# Three approximations for the drift velocity in a superlattice

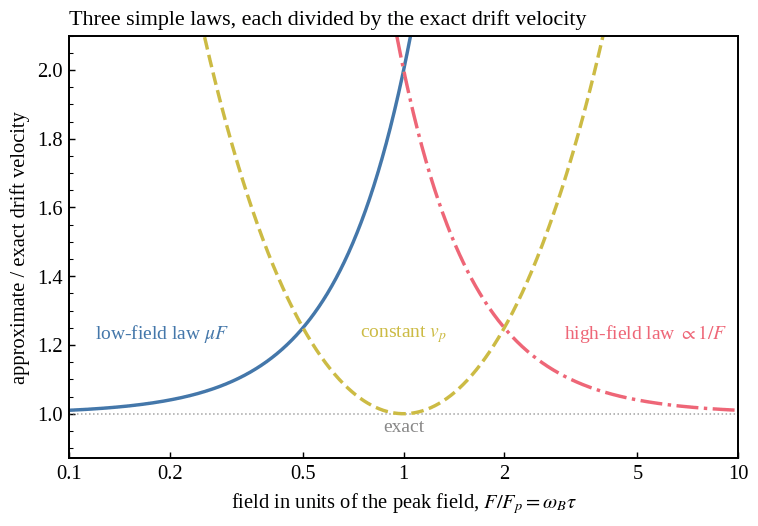

Carriers in a semiconductor superlattice drift through a narrow energy band, the miniband. Their drift velocity rises with field $F$, peaks at $v_p$ when $F=F_p$, then falls. "Exact" here means the closed formula of the Esaki–Tsu model: a cosine-shaped band and one constant relaxation time.

**1. Which law should be used at which field?**

The one whose curve lies lowest. Going from left to right, that is the low-field law $\mu F$ (with $\mu$ the mobility), then the constant $v_p$, then the $1/F$ law. The handovers are the two lower crossings, at half and at twice the peak field. Their common height gives the worst error of the three-piece description.

**2. Can the best law be chosen without knowing $F_p$?**

Yes: calculate all three velocities and take the smallest. This works because no curve dips below the dotted line, so every law is an upper bound, each for its own reason:

- $\mu F$ ignores that the field accelerates carriers less and less as they climb the band, and finally slows them.
- $v_p$ is the maximum itself.
- The $1/F$ law assumes that the mean energy gained between collisions has already reached its high-field limit. At any finite field it is less, and so is the distance covered.

The smallest of three overestimates is the closest.

**3. If an error of 10% is acceptable, do the three laws cover every field?**

No. Follow the height 1.1 across the figure. The blue curve rises through it at about $0.32\,F_p$, but the yellow curve comes down to it only at about $0.64\,F_p$. Between these fields no law is good enough.

The figure is mirror-symmetric about $F_p$ on its logarithmic axis, so reciprocals give the second gap: about 1.6 to $3.1\,F_p$. Each gap spans roughly a factor of two in field, and there the full formula is worth using. Far above the peak, a small error relative to the formula doesn't guarantee a good prediction for a device: once the energy drop per superlattice period approaches the miniband width, the model itself becomes unsafe.

**4. Suppose $\mu$ and $v_p$ are known, but the peak field is not. Can the figure supply it?**

Yes, from one point on the blue curve. At $F=F_p$ the exact velocity is $v_p$, so the height of the curve there is

$$r=\frac{\mu F_p}{v_p},\qquad\text{hence}\qquad F_p=r\,\frac{v_p}{\mu}.$$

Take a model superlattice at 300 K with calculated values $\mu=0.0877\ \mathrm{m^2/(V\,s)}$ and $v_p=14.42$ km/s. Then $v_p/\mu=0.164$ MV/m, and multiplying by the height read above 1 on the field axis gives $F_p\approx0.33$ MV/m. The place where the low-field law fails badly thus ties the initial slope of the velocity curve to the position of its peak.